# Appendix: Slowing of an ablation plume by swept-up background gas

**Model and conventions.** A pulse at time $t=0$ releases a mass $M$ from a point on a plane target into the half-space above it. The released matter forms a thin hemispherical shell of radius $R(t)$ centred on that point, with $R(0)=0$ and initial radial speed $v_0$. The ambient gas has uniform mass density $\rho_g$ and is at rest. The shell takes up all gas that it meets, and this gas then moves with the shell at the radial speed $v=dR/dt$. The shell thickness is neglected against $R$, mass and speed do not depend on direction, and no matter or momentum passes between neighbouring directions. Until Problem 5 the pressure of the ambient gas on the shell is neglected as well. The pressure behind the shell is taken as zero throughout.

"Radial momentum" means the sum over all mass elements of mass times outward radial speed. It is a scalar, and it differs from the vector momentum of the whole shell.

## Problem 1. Speed as a function of radius

Find the mass of the shell at radius $R$ and its speed. Relate the radial momentum to the component of vector momentum along the target normal.

**Solution.** The hemisphere of radius $R$ has the volume

$$V=\int_0^R\!\int_0^{\pi/2}2\pi r'^2\sin\theta\,d\theta\,dr'=\frac{2\pi}{3}R^3 .$$

All gas from this volume sits in the shell, so the shell mass is

$$m(R)=M+\frac{2\pi}{3}\rho_g R^3. \tag{1}$$

Consider the part of the shell inside a narrow cone of solid angle $d\Omega$ with its tip at the origin. Its mass is $m\,d\Omega/2\pi$ and it moves along the cone axis. The gas that enters it was at rest and brings no momentum. With the ambient pressure neglected, no radial force acts on it. The momentum $m v\,d\Omega/2\pi$ of each cone is therefore constant. Summed over the hemisphere, this gives

$$m(R)\,v=Mv_0,\qquad v=\frac{v_0}{1+\dfrac{2\pi\rho_gR^3}{3M}} . \tag{2}$$

For the component along the target normal, each cone contributes with the factor $\cos\theta$:

$$P_z=\frac{mv}{2\pi}\int_0^{\pi/2}2\pi\cos\theta\sin\theta\,d\theta=\frac{mv}{2}.$$

The normal component is half the radial momentum at every radius. Its conservation thus leads to the same equation (2).

It is useful to measure the swept mass in units of the released mass. Define

$$x=\frac{2\pi\rho_gR^3}{3M},\qquad R_s=\left(\frac{3M}{2\pi\rho_g}\right)^{1/3},\qquad x=\left(\frac{R}{R_s}\right)^3 .\tag{3}$$

Then $v=v_0/(1+x)$. At $R=R_s$ the shell has collected its own initial mass and moves at half its initial speed.

## Problem 2. The law of motion

Integrate equation (2) to obtain the relation between $R$ and $t$. Show that it fixes one radius for each time.

**Solution.** With $v=dR/dt$, equation (2) reads

$$\left(M+\frac{2\pi}{3}\rho_gR^3\right)\frac{dR}{dt}=Mv_0 .$$

The variables are separated. Integration from $R=0$ at $t=0$ turns $R^3$ into $R^4/4$, and the prefactor becomes $2\pi/(3\cdot4)=\pi/6$:

$$\boxed{\,MR+\frac{\pi}{6}\rho_gR^4=Mv_0t\,} \tag{4}$$

The left side is zero at $R=0$, increases with $R$ and grows without bound. For each $t>0$ there is thus one positive solution $R(t)$.

Division by $MR_s$ removes all parameters. With $r=R/R_s$ and $\tau=v_0t/R_s$, and with $\pi\rho_gR_s^3/(6M)=1/4$ from equation (3),

$$r+\frac{r^4}{4}=\tau . \tag{5}$$

Shells with different $M$, $v_0$ and $\rho_g$ follow the same curve $r(\tau)$. The density sets the length scale $R_s\propto\rho_g^{-1/3}$, and the initial speed enters through the time scale $R_s/v_0$.

## Problem 3. Early flight, late flight and the local exponent

Find $R(t)$ for small and for large $\tau$, each with its first correction. Then find the exponent $n=d\ln R/d\ln t$ at any radius.

**Solution.** *Early flight.* For $\tau\ll1$ the linear term of equation (5) dominates, so $r\approx\tau$. Inserting this value into the quartic term gives

$$r=\tau-\frac{\tau^4}{4}+O(\tau^7). \tag{6}$$

The first term is free flight, $R=v_0t$. The correction is the delay caused by the first gas collected.

*Late flight.* For $\tau\gg1$ the quartic term dominates. Put $s=(4\tau)^{1/4}$, so that equation (5) becomes $r^4+4r=s^4$. The leading solution is $r=s$. With $r=s+\delta$ and $|\delta|\ll s$, the terms of next order are $4s^3\delta+4s=0$, hence $\delta=-1/s^2$ and

$$r=s-\frac{1}{s^2}+O(s^{-5}),\qquad s=(4\tau)^{1/4}. \tag{7}$$

In the original quantities the leading term is

$$R\simeq\left(\frac{6Mv_0t}{\pi\rho_g}\right)^{1/4}. \tag{8}$$

The radius grows as $t^{1/4}$. The released mass and the initial speed enter this term through their product, the initial radial momentum. Since $r^4=s^4-4r<s^4$ for every positive $r$, equation (8) overestimates the radius given by equation (4) at every positive time.

The passage from free flight to the quarter-power law is plotted as the scaled radius $r$ against the scaled time $\tau$, with the full solution of equation (5) beside the leading terms of equations (6) and (7). In these variables no parameter is left to fix. The two leading terms cross at $\tau=$ 1.59, and the full solution runs below both, bending gradually from one to the other.

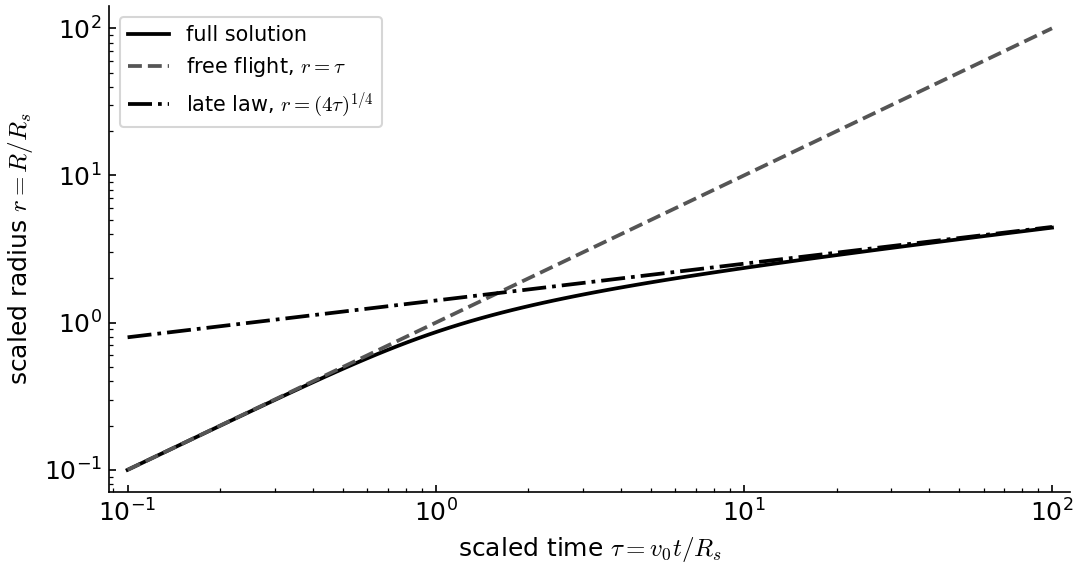

*Local exponent.* By definition $n=(t/R)\,dR/dt=\tau u/r$ with $u=v/v_0=1/(1+r^3)$. Equation (5) gives $\tau/r=1+r^3/4$, so

$$n=\frac{1+x/4}{1+x},\qquad 4n-1=\frac{3}{1+x}. \tag{9}$$

The exponent falls steadily from $1$ at $x=0$ towards $1/4$ as $x\to\infty$. Its relative excess over $1/4$ is $3/(1+x)$. At $R=R_s$ the exponent is $5/8$.

## Problem 4. Where the kinetic energy goes

Find the kinetic energy of the shell at radius $R$. Show that the missing part equals the loss in perfectly inelastic collisions, and find the radius at which the loss per unit path is greatest.

**Solution.** Let $E_0=Mv_0^2/2$. With $m=M(1+x)$ and $v=v_0/(1+x)$ the directed kinetic energy is

$$E=\frac{mv^2}{2}=\frac{E_0}{1+x}. \tag{10}$$

Now let the shell take up a mass $dm$ of gas at rest. From $d(mv)=0$ one has $m\,dv=-v\,dm$, and therefore

$$dE=mv\,dv+\frac{v^2}{2}dm=-\frac{v^2}{2}dm .$$

The energy $v^2dm/2$ leaves the directed motion and becomes internal energy of the shell or radiation. With $dm=M\,dx$ the accumulated loss is

$$\frac{Q}{E_0}=\int_0^x\frac{dx'}{(1+x')^2}=\frac{x}{1+x}. \tag{11}$$

Equations (10) and (11) add up to $E+Q=E_0$. Conserved radial momentum and a falling kinetic energy are thus compatible.

Since $dx=3r^2dr$, the loss per unit path is proportional to $r^2/(1+r^3)^2$. Its derivative vanishes at positive $r$ when $2(1+r^3)=6r^3$, which gives $r^3=1/2$. The function is zero at $r=0$ and tends to zero for large $r$, so this point is the maximum. The shell releases most heat per unit path at $R=2^{-1/3}R_s$, when the swept gas has half the released mass.

## Problem 5. Back pressure and the stopping radius

Let the ambient gas now press on the outside of the shell with its uniform pressure $p$. Find the speed as a function of radius, the flight time and the radius at which the shell comes to rest.

**Solution.** The inward force, summed radially over the hemisphere, is $2\pi R^2p$. The radial momentum then obeys

$$\frac{d(mv)}{dt}=-2\pi R^2p . \tag{12}$$

Measure it as $\Pi=mv/(Mv_0)=(1+r^3)u$, and define the ratio

$$\varepsilon=\frac{p}{\rho_gv_0^2}. \tag{13}$$

From equation (3), $2\pi\rho_gR_s^3/M=3$, so equation (12) becomes $d\Pi/d\tau=-3\varepsilon r^2$. With $dr/d\tau=u=\Pi/(1+r^3)$ the time can be eliminated:

$$\Pi\frac{d\Pi}{dr}=-3\varepsilon r^2(1+r^3).$$

Integration from $\Pi=1$ at $r=0$ gives

$$\Pi^2=1-\varepsilon(2x+x^2). \tag{14}$$

Division by $(1+x)^2$ and the identity $2x+x^2=(1+x)^2-1$ yield the speed:

$$\frac{v^2}{v_0^2}=\frac{1+\varepsilon}{(1+x)^2}-\varepsilon . \tag{15}$$

For $\varepsilon=0$ this is equation (2). The flight time to the scaled radius $r$ follows from $d\tau=dr/u$:

$$\tau=\int_0^r\frac{1+y^3}{\sqrt{1+\varepsilon-\varepsilon(1+y^3)^2}}\,dy . \tag{16}$$

For $\varepsilon=0$ the integral returns equation (5).

The speed vanishes when $(1+x)^2=1+1/\varepsilon$. The shell stops at

$$x_{\rm stop}=\sqrt{1+\frac1\varepsilon}-1,\qquad R_{\rm stop}=R_s\,x_{\rm stop}^{1/3}, \tag{17}$$

and the solution is used up to this point.

*Energy balance.* The shell does the work $pV$ against the ambient gas, and $pV/E_0=2\varepsilon x$. The inelastic loss is still $\int v^2dm/2$, now with the speed of equation (15), so

$$\frac{Q}{E_0}=\int_0^x\left[\frac{1+\varepsilon}{(1+x')^2}-\varepsilon\right]dx'=\frac{(1+\varepsilon)x}{1+x}-\varepsilon x .$$

The remaining kinetic energy is $(1+x)v^2/v_0^2$ in units of $E_0$. The three parts add up to $1$, which confirms equation (15).

*Condition for neglecting back pressure.* By equation (14), the momentum stays close to its initial value as long as $\varepsilon(2x+x^2)\ll1$. The quarter-power law needs $x\gg1$ in addition. Both conditions can hold together when $1\ll x\ll\varepsilon^{-1/2}$, which requires $\varepsilon\ll1$.

## Problem 6. A silicon plume in helium: flight to the substrate

A silicon plume expands into helium at 100 Pa and 300 K. The model plume has an assumed content of 10¹⁵ silicon atoms and an assumed initial speed of 20000 m/s. The atomic masses are 28.085 amu for silicon and 4.0026 amu for helium. A small substrate faces the target at a distance $d=$ 10 mm. Neglect back pressure and find the speed, the energy per silicon atom and the time on arrival.

**Solution.** The background is treated as an ideal gas, so its density is

$$\rho_g=\frac{p\,m_{\rm He}}{k_BT}.$$

This gives 1.60 × 10⁻⁴ kg/m³. The released mass $M=N_{\rm Si}m_{\rm Si}$ is 4.66 × 10⁻¹¹ kg. Equation (3) then gives the length scale $R_s=$ 5.18 mm, and the time scale $R_s/v_0$ is 259 ns.

At the substrate the ratio of swept to released mass is $x_d=(d/R_s)^3=$ 7.21. Equation (2) gives the arrival speed 2440 m/s.

The silicon moves with the shell, so the directed energy of one silicon atom is $m_{\rm Si}v^2/2$. It falls from 58.2 eV at the start to 0.864 eV at the substrate. This energy per atom scales as $1/(1+x)^2$. The energy of the whole shell scales as $1/(1+x)$, because the collected helium carries a share of it.

Equation (4), solved for the time, gives

$$t_d=\frac{1}{v_0}\left(d+\frac{\pi\rho_gd^4}{6M}\right).$$

The shell arrives after 1400 ns. Free flight at $v_0$ would take 500 ns.

The quarter-power formula (8), evaluated at the time $t_d$, gives a radius of 11.2 mm in place of 10 mm. The local exponent from equation (9) is 0.341 at the substrate. The shell there is still in the transition between free flight and the late law.

## Problem 7. The same plume with back pressure

Include the helium pressure for the plume of Problem 6. Find the corrected arrival values and the stopping radius, and decide whether the shell reaches the quarter-power regime. Then find the helium pressure at which silicon arrives with a directed energy of 5 eV per atom.

**Solution.** For an ideal gas equation (13) becomes

$$\varepsilon=\frac{k_BT}{m_{\rm He}v_0^2},$$

which does not depend on the pressure. Here $\varepsilon=$ 0.00156. Equations (2), (4) and (15) give the following values.

| $R$ (mm) | $x$ | $t$ without back pressure (ns) | $v$ without back pressure (m/s) | $v$ with back pressure (m/s) |
|---|---|---|---|---|
| 2 | 0.0577 | 101 | 1.89 × 10⁴ | 1.89 × 10⁴ |
| 5 | 0.901 | 306 | 1.05 × 10⁴ | 1.05 × 10⁴ |
| 10 | 7.21 | 1400 | 2440 | 2310 |

At the substrate, back pressure lowers the speed by 5.31 percent. The directed energy per silicon atom becomes 0.775 eV, and equation (16) gives the arrival time 1430 ns.

Equation (17) gives $x_{\rm stop}=$ 24.4 and the stopping radius 15.0 mm. The substrate lies inside this radius, so the shell reaches it. As $\varepsilon$ is independent of pressure, so is $x_{\rm stop}$. At fixed temperature, $M$ and $v_0$, the stopping radius therefore scales as $R_s\propto p^{-1/3}$.

*The quarter-power regime.* In the model without back pressure, the relative excess of the exponent over $1/4$ is $3/(1+x)$. It decreases with $x$, so its smallest value up to the stopping radius is

$$\frac{3}{1+x_{\rm stop}}=\frac{3}{\sqrt{1+1/\varepsilon}},$$

which is 11.8 percent. The shell stops before the exponent of equation (9) comes closer to $1/4$ than this. The law $R\propto t^{1/4}$ is thus the late limit of equation (4), while the motion of this model plume up to the substrate is described by the full equation (4), with the corrections listed above.

*Pressure for a chosen arrival energy.* Let $E_t$ be the wanted energy and $E_{\rm Si}=m_{\rm Si}v_0^2/2$ the initial energy per silicon atom. Setting $v^2/v_0^2=E_t/E_{\rm Si}$ in equation (15) gives the required mass ratio

$$x_t=\sqrt{\frac{1+\varepsilon}{E_t/E_{\rm Si}+\varepsilon}}-1 .$$

The definition of $x$ at $R=d$ and the ideal-gas density then give the pressure

$$p_t=\frac{k_BT}{m_{\rm He}}\,\frac{3Mx_t}{2\pi d^3}. \tag{18}$$

For 5 eV per atom the mass ratio is 2.38 and the helium pressure is 33.1 Pa. This value includes back pressure and belongs to the assumed atom number and initial speed. By equation (18), at fixed $v_0$, $T$ and $E_t$ the required pressure is proportional to the released mass and to $d^{-3}$.